THE UNCERTAINTY RELATION FOR DRIVEN SYSTEMS: COMMENTS IN THE MARGIN

1. What is held fixed

One coordinate x obeys the overdamped Langevin equation

dx = μF(x, λ(vt)) dt + √(2D₀) dW, with D₀ = μ kB T.

D₀ and T are constant, and W is a standard Wiener process. The protocol λ depends on time through vt, so v sets its speed. The coordinate lives on a ring, or on a line with no flux at the ends. The initial density p₀(x) does not depend on v. The density p(x,t;v) is positive, smooth and uniquely fixed by

∂ₜp = −∂ₓj, j = μFp − D₀∂ₓp.

The observable is the time-averaged current

𝒥 = (1/τ) ∫₀^τ g(x, λ(vt)) ∘ dx,

with the Stratonovich product ∘ and a smooth weight g. Its mean is J(τ,v). All averages below are assumed finite, and derivatives may be taken inside them.

Why the mean contains j: g ∘ dx = g dx + D₀ ∂ₓg dt. Averaging gives ∫(gμF + D₀∂ₓg)p dx per unit time, and one integration by parts turns this into ∫g j dx. Hence

J(τ,v) = (1/τ) ∫₀^τ dt ∫dx g(x, λ(vt)) j(x,t;v).

2. Why entropy production is a mean square

Let ν = j/p be the local mean velocity. In units of kB, the system entropy −∫p ln p dx changes at the rate −∫j ∂ₓ(ln p) dx. Heat given to the bath adds ∫jF dx/(kB T) = ∫jμF dx/D₀. The sum is ∫j(μF − D₀∂ₓ ln p) dx/D₀, and the bracket is ν. The total entropy production is therefore

Σ = ∫₀^τ ⟨ν²⟩ dt / D₀.

3. A stretched process that sees the same protocol

For small ε define

q(x,t) = p(x, (1+ε)t; v/(1+ε)).

At time t the protocol argument is [v/(1+ε)]·(1+ε)t = vt, so the force is still F(x, λ(vt)). The chain rule puts a factor 1+ε in front of the current:

∂ₜq = −∂ₓ[(1+ε)(μFq − D₀∂ₓq)].

This is a Fokker–Planck equation with unchanged diffusion coefficient D₀ and with the drift

μF + εν_ε, ν_ε = μF − D₀∂ₓ ln q.

To check, multiply the drift by q and subtract D₀∂ₓq; the bracket above results. At t = 0, q equals p₀ for every ε, so the initial point carries no information about ε.

4. The response is a covariance

By Girsanov's theorem, under its integrability conditions, the path weight of the stretched process relative to the original one is

exp[ (ε/√(2D₀)) ∫₀^τ ν_ε dW − (ε²/4D₀) ∫₀^τ ν_ε² dt ].

Its derivative at ε = 0 is

S = (1/√(2D₀)) ∫₀^τ ν dW.

The dependence of ν_ε on ε drops out here because ν_ε is multiplied by ε. The Itô integral has ⟨S⟩ = 0, and the Itô isometry gives

⟨S²⟩ = ∫₀^τ ⟨ν²⟩ dt/(2D₀) = Σ/2.

Hence d⟨𝒥⟩_ε/dε at ε = 0 equals ⟨𝒥S⟩ = Cov(𝒥,S).

5. Where the two derivatives come from

In the stretched process the mean current is

⟨𝒥⟩_ε = (1/τ) ∫₀^τ dt ∫dx g(x, λ(vt)) (1+ε) j(x, (1+ε)t; v/(1+ε)).

Substitute s = (1+ε)t. The upper limit becomes (1+ε)τ, and λ(vt) becomes λ(vs/(1+ε)), which is the protocol at speed v/(1+ε). The integral is then (1+ε)τ times a time-averaged current, so

⟨𝒥⟩_ε = (1+ε) J((1+ε)τ, v/(1+ε)).

Differentiating at ε = 0 gives

Cov(𝒥,S) = J + τ ∂J/∂τ − v ∂J/∂v.

6. The inequality

The Cauchy–Schwarz inequality Cov(𝒥,S)² ≤ Var(𝒥)⟨S²⟩, with ⟨S²⟩ = Σ/2, gives for J ≠ 0

Var(𝒥) Σ / J² ≥ 2 [1 + τ ∂ln J/∂τ − v ∂ln J/∂v]².

For negative J, read ln J as ln|J|.

7. A check of the signs: the dragged trap

Take μF = −κ(x − vt), g = 1, and start in equilibrium about x = 0. The density stays Gaussian with constant width, and its centre moves with velocity v(1 − e^(−κt)). This is also ν at every x. Integrating it gives

J = v − v(1 − e^(−κτ))/(κτ).

The noise contributes √(2D₀)∫₀^τ e^(−κ(τ−t)) dW to the displacement, while the initial deviation is uncorrelated with S. Therefore

τ Cov(𝒥,S) = ∫₀^τ v(1 − e^(−κt)) e^(−κ(τ−t)) dt = v(1 − e^(−κτ))/κ − vτe^(−κτ).

Inserting J into τ(J + τ∂J/∂τ − v∂J/∂v) gives the same expression.

8. Why τ ∂J/∂τ may not be dropped alone

Now let λ be 2π-periodic and write v = Ω. Since τJ is the time integral of the instantaneous mean current, τ∂J/∂τ is the instantaneous current at τ minus J. In a periodic state this difference can oscillate without decay. The remedy is to use the final phase φ = Ωτ as a variable. With G(φ,Ω) = J(φ/Ω, Ω), the chain rule gives

τ∂J/∂τ = φ ∂G/∂φ,
Ω∂J/∂Ω = φ ∂G/∂φ + Ω ∂G/∂Ω.

The oscillating terms cancel in the difference:

τ∂J/∂τ − Ω∂J/∂Ω = −Ω (∂G/∂Ω) at fixed φ.

Assume relaxation to a periodic state such that G = J∞(Ω) + ΩB(φ,Ω)/φ, with B and ∂B/∂Ω bounded as φ grows. Then the right side tends to −ΩJ∞′(Ω). Assume also that the limits D = lim τVar(𝒥)/2 and σ = lim Σ/τ exist. Then Var(𝒥)Σ tends to 2Dσ, and, writing J for J∞ from here on,

Dσ/J² ≥ [1 − ΩJ′(Ω)/J]².

If the force and the weight do not depend on time, J′ = 0 and the right side is 1. If J = aΩ with constant a, as for an adiabatic pump, the right side is 0 and the relation reduces to Dσ ≥ 0.

9. The travelling wave becomes a constant tilt

A colloid feels the optical potential U = U₀ cos(kx − Ωt), and the current is its velocity (g = 1). Put ψ = Ωt − kx, r = D₀k², w = Ω/r > 0 and A = U₀/(kB T). In the scaled time s = rt,

dψ = b ds + √2 dB, b = w + A sin ψ,

where B now denotes a Wiener process. The stationary density P(ψ) on one period obeys bP − P′ = c/(2π). Integration over the period identifies c as the mean of dψ/ds. In the laboratory frame

J = (r/k)(w − c).

For the entropy production, kν/r = w − c/(2πP). Its mean square is w² − 2wc + (c/2π)²∫dψ/P. Dividing the equation for P by P and integrating over the period gives (c/2π)∫dψ/P = 2πw, so the last term is wc. Since σ = ⟨ν²⟩/D₀,

σ = r w(w − c).

10. The dispersion from one periodic function

Seek a 2π-periodic χ with χ″ + bχ′ = c − b. Itô's formula then gives

d(ψ + χ) = c ds + √2 h dB, h = 1 + χ′.

Because χ is bounded, the variance of ψ grows at long times as 2s⟨h²⟩. Hence D = D₀d with d = ⟨h²⟩. The equation for χ becomes h′ + bh = c, and its periodic solution is

h(ψ) = c ∫₀^∞ exp[A cos ψ − A cos(ψ−z) − wz] dz.

Applying d/dψ + b to the integrand gives minus its z-derivative, whose integral is 1. Periodicity of χ requires the average of h over one period to be 1, which fixes c. Since b(π−ψ) = b(ψ), reflecting the equation for h yields the equation for P:

P(ψ) = h(π−ψ)/(2π).

Now expand exp[−A cos(ψ−z)] in modified Bessel functions Iₙ(A) and integrate over z. With n running over all integers,

h(ψ) = c e^(A cos ψ) Σₙ (−1)ⁿ Iₙ(A) [w cos nψ + n sin nψ]/(w² + n²).

Averaging over ψ, with the average of e^(A cos ψ) cos nψ equal to Iₙ(A), gives

1/c = Σₙ (−1)ⁿ Iₙ(A)² w/(w² + n²).

Differentiation with respect to w gives

c′ = −c² Σₙ (−1)ⁿ Iₙ(A)² (n² − w²)/(w² + n²)².

The two sides of the uncertainty relation are therefore

Dσ/J² = d·w/(w − c),
[1 − ΩJ′/J]² = [(wc′ − c)/(w − c)]².

11. The slow wave as an adiabatic pump

For w → 0 the n = 0 terms dominate. Then c → w/I₀(A)², h → e^(A cos ψ)/I₀(A) and P → e^(−A cos ψ)/(2πI₀(A)), so that d → 1/I₀(A)². For A > 0 the current becomes proportional to Ω, and the right side of the relation tends to 0. The left side tends to 1/(I₀(A)² − 1), which is positive.

12. Numbers for a colloid

The model system is an abrasive sphere of a polishing slurry in a travelling-wave optical potential at 300 K. Assumed parameters are the sphere radius R = 100 nm, the liquid viscosity η = 0.001 kg/(m s), the spatial period 2π/k = 1000 nm and the amplitude U₀ = 2 kB T. The wave frequency is Ω/2π = 8 s⁻¹. Stokes' law for an isolated sphere in creeping flow gives

D₀ = kB T/(6πηR) = 2.20 × 10⁻¹² m²/s.

It follows that r = 86.7 s⁻¹ and w = 0.579. With the sums cut at |n| = 12:

c = 0.145, c′ = 0.362, d = 0.432
J = 6000 nm/s
D = 9.48 × 10⁻¹³ m²/s
σ = 21.8 s⁻¹, in units of kB

The left side is Dσ/J² = 0.576, and the right side is [1 − ΩJ′/J]² = 0.0220. The relation for periodic driving is satisfied. The left side is below 1, so the value 1 that bounds it for a time-independent force does not bound it for this travelling wave.

The plot below shows the mean velocity J against the wave frequency, with the amplitude held at U₀ = 2 kB T and the sphere, liquid, temperature and spatial period as above, together with the slow-wave limit J ∝ Ω. At 8 s⁻¹ the full curve is still close to the straight line, on which the right side of the relation would be 0. At higher frequencies it falls away from the line and passes through a maximum, where J′ = 0 and the right side is 1.

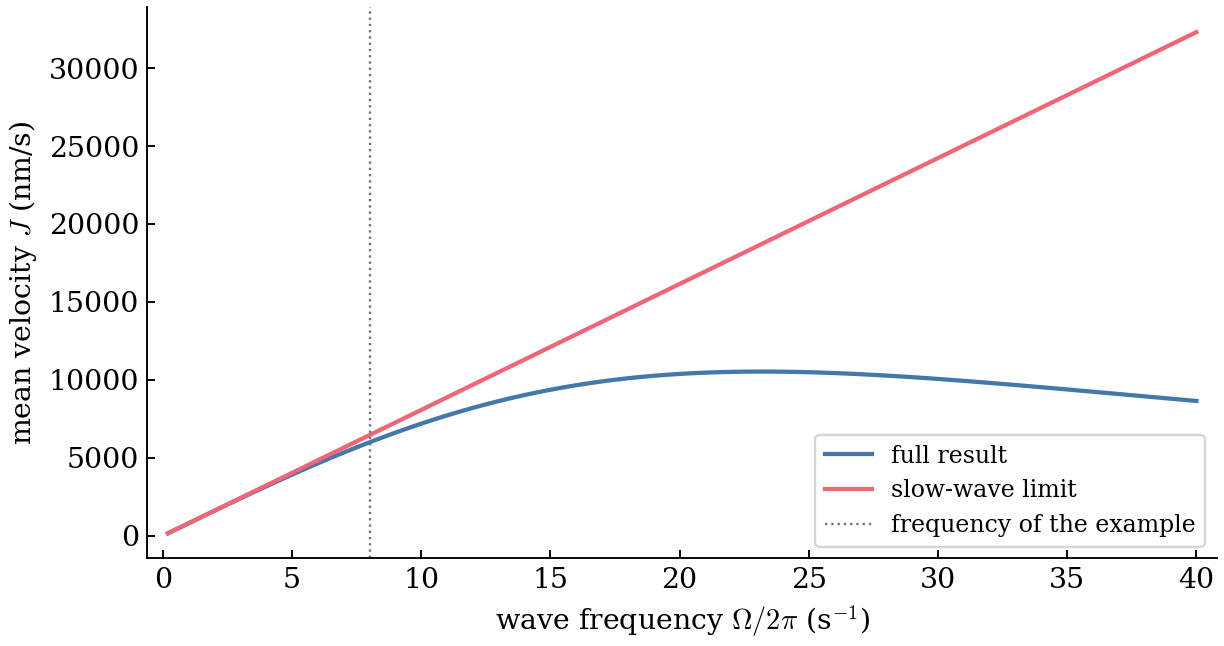

